# Three-phase invariants in binary temperature–composition diagrams: class and extension rule

## Statement

A binary system A–B is held at fixed pressure. The variable $x$ is the mole fraction of B, and all molar quantities are per mole of atoms. At the temperature $T_0$ three phases 1, m and 2 coexist, with compositions $x_1<x_m<x_2$. With the lever fractions

$$f_1=\frac{x_2-x_m}{x_2-x_1},\qquad f_2=\frac{x_m-x_1}{x_2-x_1},\qquad f_1+f_2=1,$$

define the entropy of forming one mole of the middle phase from the outer two,

$$\Delta S=S_m-f_1S_1-f_2S_2 ,$$

where each $S_i$ is taken at $(x_i,T_0)$. Under premises P1–P3 below, the following holds close to the invariant.

1. **Class.** If $\Delta S>0$, the field of the middle phase lies above $T_0$, and on cooling m → 1 + 2 (eutectic class). If $\Delta S<0$, it lies below $T_0$, and on cooling 1 + 2 → m (peritectic class).
2. **Extension rule.** Each boundary of a single-phase field, continued metastably past $T_0$, enters a two-phase field.
3. **Corner rule.** Each single-phase field meets the invariant line in a corner whose interior angle is smaller than a straight angle.

Within the eutectic class, the reaction is called eutectic if m is liquid and 1 and 2 are solid, and eutectoid if all three are solid. Within the peritectic class, it is called peritectic if one outer phase is liquid and the other two phases are solid, and peritectoid if all three are solid.

## Premises and notation

**P1.** There are finitely many phases. Each has a molar Gibbs energy $G_i(x,T)$ that is continuous on a closed composition range and twice continuously differentiable near $(x_i,T_0)$, with $x_i$ inside the range. A prime denotes $\partial/\partial x$, and $S_i=-\partial G_i/\partial T$.

**P2.** At $T_0$ one straight line $L(x)$ is tangent to $G_1$, $G_m$ and $G_2$ at $x_1$, $x_m$ and $x_2$, where $G_i''>0$. Apart from these three contacts, every Gibbs energy curve lies strictly above $L$.

**P3.** $\Delta S\neq0$.

Equilibrium is given by the lower convex hull of all the curves. Write $\tau=T-T_0$, and let $x_i^{(j)}(T)$ be the composition of phase i on its common tangent with phase j. This curve is defined on both sides of $T_0$; where it does not bound a stable field, it is the metastable extension.

Since the three contacts lie on one line, $G_m=f_1G_1+f_2G_2$ at $T_0$. With $G=H-TS$ this gives

$$T_0\,\Delta S=H_m-f_1H_1-f_2H_2=\Delta H .$$

The class can therefore be read from the sign of the heat $\Delta H$ absorbed when m forms from 1 and 2 at $T_0$.

## Proof

### Step 1: slopes of the boundaries

The common tangent of i and j requires equal slopes and equal intercepts:

$$G_i'(x_i)-G_j'(x_j)=0,\qquad \left[G_i-x_iG_i'\right]-\left[G_j-x_jG_j'\right]=0 .$$

The determinant of the derivatives of these two conditions with respect to $x_i$ and $x_j$ is

$$\begin{vmatrix}G_i''&-G_j''\\-x_iG_i''&x_jG_j''\end{vmatrix}=G_i''G_j''(x_j-x_i)\neq0 .$$

By the implicit function theorem, the curves $x_i^{(j)}(T)$ exist and are differentiable near $T_0$.

Write the common tangent as $a(T)+b(T)\,x$. At the contact with phase i,

$$a+b\,x_i^{(j)}=G_i\big(x_i^{(j)},T\big),\qquad b=G_i'\big(x_i^{(j)},T\big).$$

Differentiate the first relation with respect to $T$. The terms with $dx_i^{(j)}/dT$ cancel because $b=G_i'$, and there remains

$$\frac{da}{dT}+x_i\frac{db}{dT}=-S_i .$$

The same relation holds for j. Subtracting the two gives

$$\frac{db}{dT}=-c_{ij},\qquad c_{ij}=\frac{S_j-S_i}{x_j-x_i}.$$

Differentiating $b=G_i'$ gives $db/dT=G_i''\,dx_i^{(j)}/dT-S_i'$. Hence, at $T_0$,

$$\boxed{\frac{dx_i^{(j)}}{dT}=\frac{S_i'-c_{ij}}{G_i''}}\tag{1}$$

### Step 2: the two boundaries of one phase

The definition of $\Delta S$ gives $S_m-S_1=\Delta S+f_2(S_2-S_1)$ and $S_2-S_m=f_1(S_2-S_1)-\Delta S$. Dividing by $x_m-x_1$ and $x_2-x_m$ respectively,

$$c_{1m}=c_{12}+\frac{\Delta S}{x_m-x_1},\qquad c_{m2}=c_{12}-\frac{\Delta S}{x_2-x_m}.$$

For each phase, subtract the two slopes given by (1). The term $S_i'$ cancels. Since both curves of a phase pass through $x_i$ at $T_0$, to first order in $\tau$

$$x_1^{(m)}-x_1^{(2)}=-\frac{\Delta S\,\tau}{(x_m-x_1)\,G_1''},\tag{2}$$

$$x_m^{(2)}-x_m^{(1)}=\frac{(x_2-x_1)\,\Delta S\,\tau}{(x_m-x_1)(x_2-x_m)\,G_m''},\tag{3}$$

$$x_2^{(m)}-x_2^{(1)}=\frac{\Delta S\,\tau}{(x_2-x_m)\,G_2''}.\tag{4}$$

By P3 and $G_i''>0$, the coefficient of $\tau$ is nonzero in each line, so the two boundaries of a phase cross at $T_0$ with different slopes.

### Step 3: where a single phase is stable

Take phase i at a composition $\hat x$ near $x_i$ and a temperature near $T_0$. It is stable alone if its tangent

$$t(x)=G_i(\hat x)+G_i'(\hat x)(x-\hat x)$$

lies nowhere above a Gibbs energy curve. At $\hat x=x_i$, $T=T_0$ this tangent is $L$. By P2 and continuity, the curves outside small neighbourhoods of the three contacts keep a positive distance from $t$. Near its own contact, $G_i$ lies on or above $t$ because $G_i''>0$. What remains to be tested is each other phase j near $x_j$.

There the tangent moves with $\hat x$ according to

$$\frac{\partial t(x)}{\partial\hat x}=G_i''(\hat x)\,(x-\hat x),$$

which has the sign of $x_j-x_i$. At $\hat x=x_i^{(j)}$ the tangent touches $G_j$ from below. Moving $\hat x$ away from $x_j$ lowers $t$ near $x_j$, and phase i is stable against j. Moving $\hat x$ towards $x_j$ lifts $t$ above $G_j$ at the former contact, and phase i is unstable. Applying this to both partners of each phase gives the single-phase fields:

$$\begin{aligned}
\text{phase 1:}&\quad x\le\min\!\big(x_1^{(m)},x_1^{(2)}\big),\\
\text{phase m:}&\quad x_m^{(1)}\le x\le x_m^{(2)},\\
\text{phase 2:}&\quad x\ge\max\!\big(x_2^{(m)},x_2^{(1)}\big).
\end{aligned}\tag{5}$$

### Step 4: class

By (5), the field of m has a positive width where $x_m^{(2)}>x_m^{(1)}$. By (3), this is the side on which $\Delta S\,\tau>0$: above $T_0$ for $\Delta S>0$, below $T_0$ for $\Delta S<0$.

At $T_0$ the hull between $x_1$ and $x_2$ is $L$. Since the hull and the curves vary continuously with $T$, single-phase points of the hull in this range stay near the three contacts. Tie lines join the neighbouring single-phase fields:

- where $\Delta S\,\tau>0$, the fields in order of $x$ are 1, 1 + m, m, m + 2, 2;
- where $\Delta S\,\tau<0$, they are 1, 1 + 2, 2.

For $\Delta S>0$, cooling through $T_0$ replaces m by 1 + 2; for $\Delta S<0$, it replaces 1 + 2 by m. This proves the classification.

### Step 5: extension rule

*Phase 1.* Where $\Delta S\,\tau>0$, (2) gives $x_1^{(m)}<x_1^{(2)}$. By (5) the stable boundary is $x_1^{(m)}$, and the extension $x_1^{(2)}$ lies to its right. Since it stays near $x_1$, it is still to the left of the m field, and so lies inside 1 + m. Where $\Delta S\,\tau<0$, the order is reversed: $x_1^{(2)}$ is the stable boundary, and the extension $x_1^{(m)}$ lies inside 1 + 2.

*Phase 2.* The same argument with (4) and the maximum in (5) places the extension of $x_2^{(1)}$ inside m + 2 and that of $x_2^{(m)}$ inside 1 + 2.

*Phase m.* Both boundaries are stable where $\Delta S\,\tau>0$. On the other side their extensions stay near $x_m$, strictly between the fields of 1 and 2, and so lie inside 1 + 2.

### Step 6: corner rule

To first order in $\tau$, each line of (5) is the intersection of two half-planes bounded by straight lines through $(x_i,T_0)$. By Step 2 these lines have different slopes. The intersection is a wedge with an opening smaller than $\pi$. Rescaling the axes maps half-planes to half-planes, so the conclusion does not depend on the scale of the drawing. ∎

## Numerical illustration: a model eutectoid at 1000 K

Consider a model contact metal M alloyed with silicon, with $x$ the mole fraction of Si. Three solid phases meet at $T_0$ = 1000 K: a dilute solution α (phase 1), a richer solution γ (phase m) and a silicide θ (phase 2). After subtraction of one common linear function of $x$, which changes no tangency, the model Gibbs energies are

$$G_i=\tfrac12K_i(x-x_i)^2-\tau\,\big[s_i+r_i(x-x_i)\big].$$

At $T_0$ they touch the line $L=0$ at $x_i$ and lie above it elsewhere, so P2 holds. At the contacts $G_i''=K_i$, $S_i=s_i$ and $S_i'=r_i$. All parameters in the following table are assumed.

| Phase | $x_i$ | $K_i$ (kJ/mol) | $s_i$ (J/(mol K)) | $r_i$ (J/(mol K)) |
|---|---|---|---|---|
| α | 0.02 | 400 | 40 | 30 |
| γ | 0.10 | 100 | 45 | 20 |
| θ | 0.25 | 2000 | 42 | 20 |

**Class.** The lever fractions are $f_1$ = 0.652 and $f_2$ = 0.348, and

$\Delta S$ = 4.30 J/(mol K), $\Delta H=T_0\Delta S$ = 4.30 kJ/mol.

Since $\Delta S>0$, the invariant belongs to the eutectic class. All three phases are solid, so it is a eutectoid: on cooling, γ → α + θ.

**Boundaries.** The chord slopes $c_{1m}$, $c_{12}$ and $c_{m2}$ are 62.5, 8.70 and −20.0 J/(mol K). Equation (1) then gives the boundary slopes. The compositions below are first-order values at a distance of 10 K from $T_0$, on the stable side and on the metastable side.

| Boundary | Slope (1/K) | Stable side | $x$, stable | $x$, extension | Extension lies in |
|---|---|---|---|---|---|
| α / α + γ | −8.12 × 10⁻⁵ | above | 0.01919 | 0.02081 | α + θ |
| α / α + θ | 5.33 × 10⁻⁵ | below | 0.01947 | 0.02053 | α + γ |
| γ / α + γ | −4.25 × 10⁻⁴ | above | 0.09575 | 0.10425 | α + θ |
| γ / γ + θ | 4.00 × 10⁻⁴ | above | 0.10400 | 0.09600 | α + θ |
| θ / γ + θ | 2.00 × 10⁻⁵ | above | 0.25020 | 0.24980 | α + θ |
| θ / α + θ | 5.65 × 10⁻⁶ | below | 0.24994 | 0.25006 | γ + θ |

By (3), the γ field is 0.00825 wide in mole fraction at 10 K above the invariant.

The plot below shows the two first-order boundaries of α near $x_1$ = 0.02, with all model parameters fixed at the values in the first table. To the left of their crossing the lines bound the α field. To the right they are metastable extensions: that of α / α + γ enters α + θ below $T_0$, and that of α / α + θ enters α + γ above $T_0$.

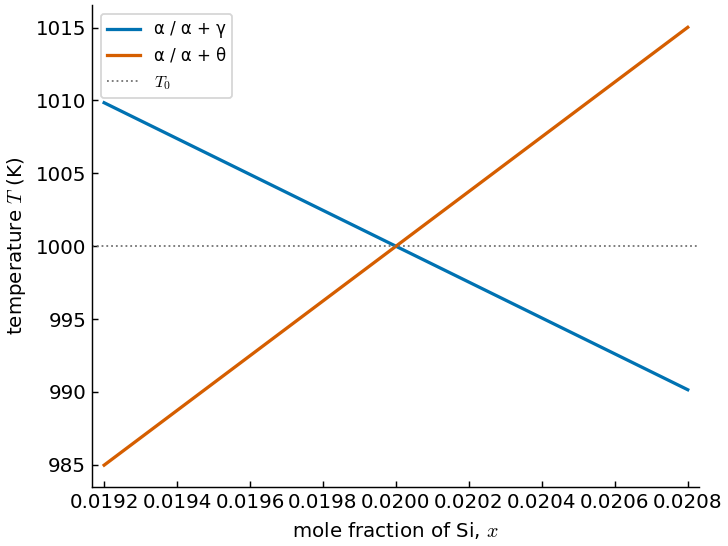

**Corners.** Let the diagram be drawn with 100 K on the vertical axis as long as 0.1 in mole fraction on the horizontal axis, and set $\rho$ equal to the ratio of the two. A boundary of slope $v$ is then inclined to the vertical by $\arctan(\rho v)$. The α and θ corners each have one boundary going up and one going down, so their angle is $\pi$ minus the difference of the two inclinations. The γ corner has both boundaries going up, so its angle is the difference itself. The results are 172.3° for α, 44.8° for γ and 179.2° for θ, each smaller than a straight angle.